# Wigner's tunnelling correction and the parabolic barrier

**Conventions.** A particle of mass $m$ moves along $q$ with the Hamiltonian $\hat H=\hat p^2/2m+V(\hat q)$, where $V$ is smooth. Hats mark operators, $H(q,p)$ is the classical Hamiltonian function, $\beta=1/k_BT$, and $\theta$ is the unit step function. Density operators are left unnormalised. The Wigner transform of an operator $\hat A$ is

$$A_W(q,p)=\int ds\,e^{-ips/\hbar}\,\langle q+s/2|\hat A|q-s/2\rangle .\tag{1}$$

Two standard theorems may be used. The first is Moyal's product rule,

$$(\hat A\hat C)_W=A_W\,e^{i\hbar\Lambda/2}\,C_W,\qquad \Lambda=\overleftarrow{\partial_q}\,\overrightarrow{\partial_p}-\overleftarrow{\partial_p}\,\overrightarrow{\partial_q}.\tag{2}$$

The second is that (1) keeps its form when $(q,p)$ is replaced by another pair obtained from it by a linear canonical transformation.

## Problem 1. Current and Bloch equation in phase space

(a) Express the probability current of a density operator $\hat\rho$ through $\rho_W$.

(b) Find the equation that governs the dependence of $B=(e^{-\beta\hat H})_W$ on $\beta$, through order $\hbar^2$. Show that no further terms arise for a quadratic potential.

**Solution.** (a) The current at $q$ is

$$j(q)=\frac{\hbar}{im}\,\partial_s\langle q+s/2|\hat\rho|q-s/2\rangle\Big|_{s=0}.$$

By Fourier inversion of (1), the matrix element equals $\int dp\,e^{ips/\hbar}\rho_W/2\pi\hbar$. The derivative brings down a factor $ip/\hbar$, so

$$j(q)=\int\frac{dp}{2\pi\hbar}\,\frac pm\,\rho_W(q,p).\tag{3}$$

(b) Since $\hat H$ commutes with $e^{-\beta\hat H}$, the Bloch equation can be written symmetrically:

$$\partial_\beta e^{-\beta\hat H}=-\tfrac12\left(\hat He^{-\beta\hat H}+e^{-\beta\hat H}\hat H\right).$$

Exchanging the factors in (2) reverses the sign of $\Lambda$. The odd powers therefore cancel, leaving $\partial_\beta B=-H\cos(\hbar\Lambda/2)\,B$. The mixed derivative of $H$ vanishes, so $H\Lambda^2B=V''\,\partial_p^2B+\partial_q^2B/m$, where primes denote derivatives with respect to $q$. Hence

$$\partial_\beta B=-HB+\frac{\hbar^2}{8}\left(V''\,\partial_p^2B+\frac1m\,\partial_q^2B\right)+O(\hbar^4),\tag{4}$$

with $B=1$ at $\beta=0$. Each omitted term contains a fourth or higher derivative of $V$. For a quadratic potential all of them vanish.

## Problem 2. The thermal distribution to order ħ²

Write $B=e^{-\beta H}\left[1+\hbar^2\chi+O(\hbar^4)\right]$ and determine $\chi(q,p,\beta)$.

**Solution.** The factor $e^{-\beta H}$ solves (4) at order $\hbar^0$. At order $\hbar^2$ the derivatives on the right act on this factor:

$$\partial_p^2e^{-\beta H}=\left(\frac{\beta^2p^2}{m^2}-\frac\beta m\right)e^{-\beta H},\qquad \partial_q^2e^{-\beta H}=\left(\beta^2V'^2-\beta V''\right)e^{-\beta H}.$$

The terms $-H\chi$ on the two sides cancel, and what remains is

$$\partial_\beta\chi=-\frac{\beta V''}{4m}+\frac{\beta^2}{8}\left(\frac{V'^2}{m}+\frac{p^2V''}{m^2}\right).$$

Integration from $\beta=0$, where $\chi=0$, gives

$$\chi=-\frac{\beta^2V''}{8m}+\frac{\beta^3}{24}\left(\frac{V'^2}{m}+\frac{p^2V''}{m^2}\right).\tag{5}$$

## Problem 3. Selecting the states that come from the reactants

From here on the potential is the parabolic barrier

$$V(q)=V_0-\tfrac12m\omega_b^2q^2\tag{6}$$

for all $q$, with $\omega_b>0$ and the reactants at $q\to-\infty$. The spectrum is the whole real axis, and $e^{-\beta\hat H}$ means the sum over scattering states with weight $e^{-\beta E}$, wherever that sum converges.

Construct the operator $\hat\rho_+$ that gives this weight to the states incident from the reactant side and zero weight to the others. Find its Wigner transform and its current.

**Solution.** Introduce the linear combinations

$$\hat\xi=\hat p-m\omega_b\hat q,\qquad \hat\eta=-\frac{\hat p+m\omega_b\hat q}{2m\omega_b}.$$

They obey $[\hat\xi,\hat\eta]=i\hbar$, and $\hat H=V_0-\tfrac12\omega_b(\hat\xi\hat\eta+\hat\eta\hat\xi)$. The Heisenberg equations give $\hat\xi(t)=\hat\xi e^{-\omega_bt}$ and $\hat\eta(t)=\hat\eta e^{\omega_bt}$, so that

$$\hat q(t)=-\hat\eta\,e^{\omega_bt}-\frac{\hat\xi}{2m\omega_b}\,e^{-\omega_bt}.$$

The second term dominates as $t\to-\infty$. States with $\xi>0$ thus come from the reactant side, and their projector is $\theta(\hat\xi)$. Time evolution multiplies $\hat\xi$ by a positive number, so this projector commutes with $\hat H$. The required stationary operator is $\hat\rho_+=\theta(\hat\xi)\,e^{-\beta\hat H}$.

Because of this commutation, $e^{-\beta\hat H}$ has no matrix elements between values of $\xi$ of opposite sign. It splits into a positive block, which is $\hat\rho_+$, and a negative block. Write (1) in the pair $(\xi,\eta)$. If the arguments $\xi+s/2$ and $\xi-s/2$ have the same sign, their mean $\xi$ has that sign too. The transform of the positive block therefore vanishes for $\xi<0$, and that of the negative block vanishes for $\xi>0$. The two add up to $B$, so

$$(\hat\rho_+)_W=\theta(p-m\omega_bq)\,B(q,p).$$

By (3), the reactive flux is

$$j_+=\int_{m\omega_bq}^{\infty}\frac{dp}{2\pi\hbar}\,\frac pm\,B(q,p).\tag{7}$$

At the barrier top, $q=0$, the integral runs over the positive momenta.

## Problem 4. The Wigner correction

(a) Evaluate (7) at the barrier top through order $\hbar^2$. Find the ratio $\kappa$ of $j_+$ to its classical value in terms of $u=\beta\hbar\omega_b$.

(b) Show that the same factor multiplies the rate constant for a quadratic saddle with one unstable normal mode and any number of stable ones.

**Solution.** (a) Two integrals are needed:

$$\int_0^\infty\frac pm\,e^{-\beta p^2/2m}dp=\frac1\beta,\qquad \int_0^\infty\frac{p^3}{m}\,e^{-\beta p^2/2m}dp=\frac{2m}{\beta^2}.$$

The first gives the classical flux, obtained with $B=e^{-\beta H}$, and with it the definition of $\kappa$:

$$j_{\rm cl}=\frac{e^{-\beta V_0}}{2\pi\hbar\beta},\qquad \kappa=\frac{j_+}{j_{\rm cl}}.\tag{8}$$

The ratio of the two integrals is the flux-weighted mean $\langle p^2\rangle=2m/\beta$. At the top $V'=0$ and $V''=-m\omega_b^2$, so (5) becomes

$$\chi(0,p)=\frac{\beta^2\omega_b^2}{8}-\frac{\beta^3\omega_b^2p^2}{24m}.$$

Its flux-weighted mean is $\beta^2\omega_b^2\left(\tfrac18-\tfrac1{12}\right)=\beta^2\omega_b^2/24$. Through order $\hbar^2$, $\kappa$ therefore equals the Wigner factor

$$\boxed{\kappa_W=1+\frac{u^2}{24}=1+\frac{(\beta\hbar\omega_b)^2}{24}}\tag{9}$$

(b) In normal coordinates the Hamiltonian is the sum of the barrier Hamiltonian and harmonic oscillators of frequencies $\omega_i$. These parts commute, so the Boltzmann operator factorises. The projector and the current involve the unstable mode alone. Tracing over the stable modes then multiplies $j_+$ by

$$Q^\ddagger=\prod_i\sum_{n=0}^\infty e^{-\beta\hbar\omega_i(n+1/2)}=\prod_i\frac{1}{2\sinh(\beta\hbar\omega_i/2)}.$$

For reactants in thermal equilibrium, define the rate constant as the total reactive flux divided by their partition function $Q_R$. Then

$$k_{\rm rate}=\kappa\,\frac{k_BT}{2\pi\hbar}\,\frac{Q^\ddagger}{Q_R}\,e^{-\beta V_0}.\tag{10}$$

Thus $\kappa$ is measured against a rate in which the stable modes are quantised and the barrier is crossed classically.

## Problem 5. The parabolic barrier to all orders

Solve (4) for the barrier (6) with the ansatz $B=A(\beta)\,e^{-\beta V_0-a(\beta)K}$, where $K=p^2/2m-m\omega_b^2q^2/2$. Compute $\kappa$ and state for which $u$ the calculation holds.

**Solution.** For this ansatz the derivative terms in (4) are

$$-m\omega_b^2\,\partial_p^2B+\frac1m\,\partial_q^2B=2\omega_b^2\left(a-a^2K\right)B.$$

Comparing the terms proportional to $K$, and then those free of $K$, gives

$$\frac{da}{d\beta}=1+\frac{\hbar^2\omega_b^2}{4}a^2,\qquad \frac{d\ln A}{d\beta}=\frac{\hbar^2\omega_b^2}{4}a.$$

With $a(0)=0$ and $A(0)=1$, the solutions are

$$a=\frac{2}{\hbar\omega_b}\tan\frac u2,\qquad A=\frac1{\cos(u/2)}.\tag{11}$$

In (7), substitute $(p/m)\,dp=dK$. At the lower limit $p=m\omega_bq$ one has $K=0$, whatever the value of $q$. For $a>0$ the flux is therefore the same at every $q$:

$$j_+=\frac{e^{-\beta V_0}}{2\pi\hbar}\,\frac Aa.$$

Division by (8) gives $\kappa=\beta A/a$, that is,

$$\boxed{\kappa=\frac{u/2}{\sin(u/2)}}\tag{12}$$

The expansion $\sin(u/2)=(u/2)\left[1-u^2/24+O(u^4)\right]$ recovers (9) as the first two terms.

The functions (11) diverge as $u\to\pi$. For $\pi<u<2\pi$ the expression for $a$ is negative, and the momentum integral does not converge. This calculation thus establishes (12) for $0<u<\pi$.

## Problem 6. Transmission probability and crossover temperature

Deduce the transmission probability $P(E)$ of the barrier from (12). Use it to find the full range of temperature in which the thermal flux is finite.

**Solution.** A scattering state normalised to a delta function of energy carries the incident flux $1/2\pi\hbar$ and the transmitted flux $P(E)/2\pi\hbar$. Summing with the weights of $\hat\rho_+$ gives $j_+=\int dE\,e^{-\beta E}P(E)/2\pi\hbar$. Regarding $P$ as a function of $\varepsilon=(E-V_0)/\hbar\omega_b$, one obtains

$$\kappa=u\int_{-\infty}^{\infty}d\varepsilon\,e^{-u\varepsilon}P(\varepsilon).\tag{13}$$

Since $P$ does not depend on temperature, $\kappa/u$ is its two-sided Laplace transform. By the uniqueness theorem for this transform, the values on $0<u<\pi$ fix the continuous function $P$. It is enough to verify the candidate

$$P(\varepsilon)=\frac1{1+e^{-2\pi\varepsilon}}.\tag{14}$$

Put $w=e^{-2\pi\varepsilon}$ and $r=u/2\pi$. Then (13) becomes Euler's beta integral,

$$\kappa=r\int_0^\infty\frac{w^{r-1}}{1+w}\,dw=\frac{\pi r}{\sin\pi r},\qquad 0<r<1.$$

This agrees with (12) on $0<u<\pi$, which proves (14). The beta integral converges up to $r=1$, so it also extends (12) to the range $0<u<2\pi$.

As $\varepsilon\to-\infty$, the integrand of (13) behaves as $e^{(2\pi-u)\varepsilon}$. For $u\ge2\pi$ the Boltzmann weight grows towards low energies at least as fast as the transmission probability falls, and the integral diverges. The condition $u=2\pi$ defines the crossover temperature

$$\boxed{T_c=\frac{\hbar\omega_b}{2\pi k_B}}\tag{15}$$

With this definition $r=T_c/T$. Equation (12) holds for a separable quadratic saddle with thermally populated incident states at $T>T_c$.

## Problem 7. The error of the Wigner factor

For $T>T_c$, bound $\kappa-\kappa_W$ from both sides. Show that the relative shortfall $\delta=1-\kappa_W/\kappa$ grows steadily on cooling, and find the behaviour of both factors as $T\to T_c$.

**Solution.** The partial-fraction expansion of the cosecant gives

$$\kappa=1+2\sum_{n=1}^\infty\frac{(-1)^{n+1}r^2}{n^2-r^2}.$$

Because $\sum_{n\ge1}(-1)^{n+1}/n^2=\pi^2/12$, the factor $\kappa_W=1+\pi^2r^2/6$ is the same series with $n^2$ in place of each denominator. Subtraction leaves

$$\kappa-\kappa_W=2\sum_{n=1}^\infty\frac{(-1)^{n+1}r^4}{n^2(n^2-r^2)}.\tag{16}$$

For $0<r<1$ the terms alternate in sign and decrease in magnitude. The sum therefore lies between zero and its first term:

$$0<\kappa-\kappa_W<\frac{2r^4}{1-r^2}.\tag{17}$$

Euler's product for the sine gives $\kappa=\prod_{n\ge1}(1-r^2/n^2)^{-1}$, and hence

$$\frac{d\ln(\kappa/\kappa_W)}{d(r^2)}=\sum_{n=1}^\infty\frac1{n^2-r^2}-\frac{\pi^2/6}{1+\pi^2r^2/6}.$$

The sum exceeds $\pi^2/6$, and the last fraction is smaller than $\pi^2/6$. The derivative is positive, so $\delta$ increases as $T$ falls.

Near $r=1$ one has $\sin\pi r\simeq\pi(1-r)$, so $\kappa\simeq T_c/(T-T_c)$, while $\kappa_W$ tends to the finite value $1+\pi^2/6$. The poles of (12) nearest to the origin lie at $u=\pm2\pi$. The power series that begins with (9) therefore converges for $T>T_c$ and diverges for $T<T_c$.

## Problem 8. A model saddle for H + H₂

Model the exchange H + H₂ → H₂ + H by three atoms on a line, each of mass $M=$ 1.008 amu. Let $d_1$ and $d_2$ be the displacements of the two bond lengths from their values at a symmetric saddle, and take

$$V=V_0+\tfrac12f\left(d_1^2+d_2^2\right)+g\,d_1d_2.$$

The force constants are assumed parameters of the model: $f=$ 6 eV/Å² and $g=$ 9 eV/Å². Find the normal frequencies and $T_c$. Find also $T_c$ for three deuterium atoms, each of mass 2.014 amu, on the same surface.

**Solution.** In the centre-of-mass frame the three velocities are $-(2\dot d_1+\dot d_2)/3$, $(\dot d_1-\dot d_2)/3$ and $(\dot d_1+2\dot d_2)/3$. The kinetic energy is then

$$E_{\rm kin}=\frac M3\left(\dot d_1^2+\dot d_1\dot d_2+\dot d_2^2\right).$$

Set $d_1=S+q$ and $d_2=S-q$. Increasing $q$ lengthens the first bond and shortens the second, so $q$ is the exchange coordinate. Both energies become diagonal:

$$E_{\rm kin}=M\dot S^2+\frac M3\dot q^2,\qquad V=V_0+(f+g)S^2-(g-f)q^2.$$

Since $g>f$, the motion along $q$ is a barrier of the form (6), with $m=2M/3$ and $m\omega_b^2/2=g-f$. The symmetric stretch $S$ is a stable oscillator of mass $2M$. The frequencies are

$$\omega_b=\sqrt{\frac{3(g-f)}{M}},\qquad \omega_s=\sqrt{\frac{f+g}{M}}.\tag{18}$$

For the model, $\hbar\omega_b=$ 0.193 eV and $\hbar\omega_s=$ 0.249 eV. By (10), the symmetric stretch enters $Q^\ddagger$ and leaves $\kappa$ unchanged. Equation (15) gives $T_c=$ **357 K**.

At fixed force constants $T_c$ is proportional to $M^{-1/2}$, so the deuterium model has $T_c=$ 252 K.

## Problem 9. The exchange reaction from 300 to 1000 K

Use the hydrogen model of Problem 8.

(a) Tabulate $\kappa_W$, $\kappa$ and $\delta$ between 300 and 1000 K. Above which temperature is $\delta$ less than 5 %?

(b) Modify the model by a reactant threshold at $E=0$: keep (14) for $E>0$ and set $P=0$ for $E<0$. With an assumed barrier height $V_0=$ 0.4 eV, compute the resulting factor $\kappa_0$ and bound its difference from $\kappa$.

(c) Decide what can be concluded at 300 K.

**Solution.** (a) Insert $u=2\pi T_c/T$ into (9) and (12). All entries are results of the model, and the last column anticipates part (b).

| $T$ (K) | $u$ | $\kappa_W$ | $\kappa$ | $\delta$ (%) | $\kappa_0$ |
|---|---|---|---|---|---|
| 300 | 7.47 | 3.33 | diverges | undefined | 67.1 |
| 400 | 5.60 | 2.31 | 8.42 | 72.6 | 6.39 |
| 500 | 4.48 | 1.84 | 2.86 | 35.8 | 2.80 |
| 600 | 3.74 | 1.58 | 1.95 | 19.1 | 1.95 |
| 800 | 2.80 | 1.33 | 1.42 | 6.64 | 1.42 |
| 1000 | 2.24 | 1.21 | 1.24 | 2.84 | 1.24 |

The phase-space integral of Problem 5 converges above $2T_c=$ 714 K, which covers the last two rows. The entries for $\kappa$ from 400 to 600 K rest on the extension in Problem 6. At 1000 K the difference $\kappa-\kappa_W$ is 0.0354, below the bound 0.0371 from (17).

By Problem 7, $\delta$ is monotonic, so it passes through 5 % once. Numerical solution of

$$1-\left(1+\frac{u^2}{24}\right)\frac{\sin(u/2)}{u/2}=\delta$$

for that value gives $u=$ 2.60. The Wigner factor meets the tolerance above **862 K**.

(b) The threshold lies at $\varepsilon=-v$, where $v=V_0/\hbar\omega_b=$ 2.07. Equation (13) is replaced by

$$\kappa_0=u\int_{-v}^\infty\frac{e^{-u\varepsilon}}{1+e^{-2\pi\varepsilon}}\,d\varepsilon,\tag{19}$$

which is finite at every positive temperature. Numerical integration gives the last column of the table.

For $T>T_c$, the difference $\kappa-\kappa_0$ is the part of (13) below $-v$. The inequality $P<e^{2\pi\varepsilon}$ then yields

$$0<\kappa-\kappa_0<\frac{u}{2\pi-u}\,e^{-(2\pi-u)v}.\tag{20}$$

The bound increases with $u$ and equals 0.0075 at 600 K. From that temperature upwards the threshold changes the factor by less than one per cent. At 400 K it lowers the factor from 8.42 to 6.39.

(c) The temperature 300 K lies below the model's $T_c$. The integral (13) diverges there. Formal substitution in (12) gives the negative number −6.67, which cannot represent an integral with a positive integrand. The value $\kappa_W=$ 3.33 consists of the first two terms of a divergent series.

The threshold model gives $\kappa_0=$ 67.1, more than ten times $\kappa_W$. Since (13) diverges, this factor grows without limit as $v$ increases, so it depends on the barrier height as well as on the curvature. With a second assumed height of 0.3 eV and the same $\omega_b$, it falls to 33.2.

For this model of H + H₂, the Wigner factor thus reproduces the parabolic-barrier factor to within 5 % from 862 to 1000 K. Between 357 and 862 K the parabolic factor $(u/2)/\sin(u/2)$ is finite and the Wigner factor falls short of it by more than that tolerance. From 300 to 357 K the unbounded parabola has no finite thermal flux, and the finite factor (19) depends on the position of the reactant threshold.

The Wigner factor $\kappa_W$ is compared below with the parabolic factor $\kappa$ and the threshold factor $\kappa_0$ from 400 to 1000 K, at fixed $\hbar\omega_b=$ 0.193 eV and $V_0=$ 0.4 eV. The three nearly coincide at high temperature, but to the left of the line at 862 K the shortfall $\delta$ exceeds 5 % and grows steadily on cooling. The factor $\kappa_0$ follows $\kappa$ closely down to about 500 K and then rises less steeply, while staying well above $\kappa_W$.

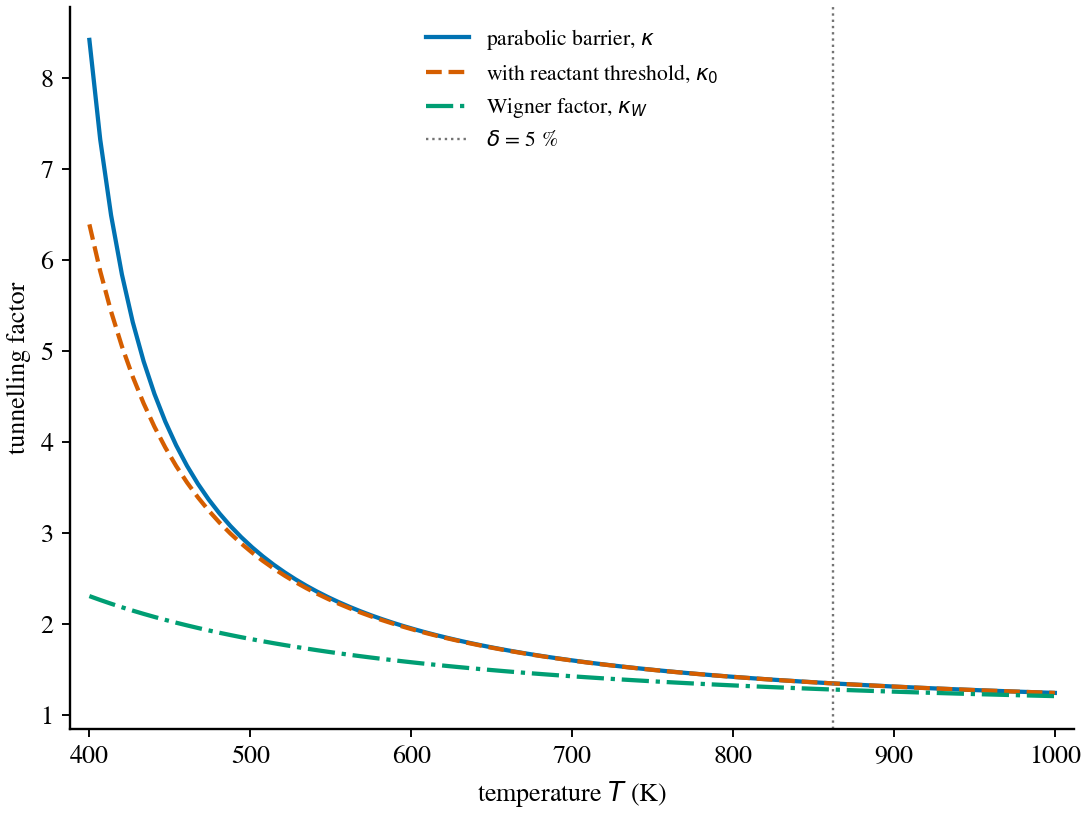

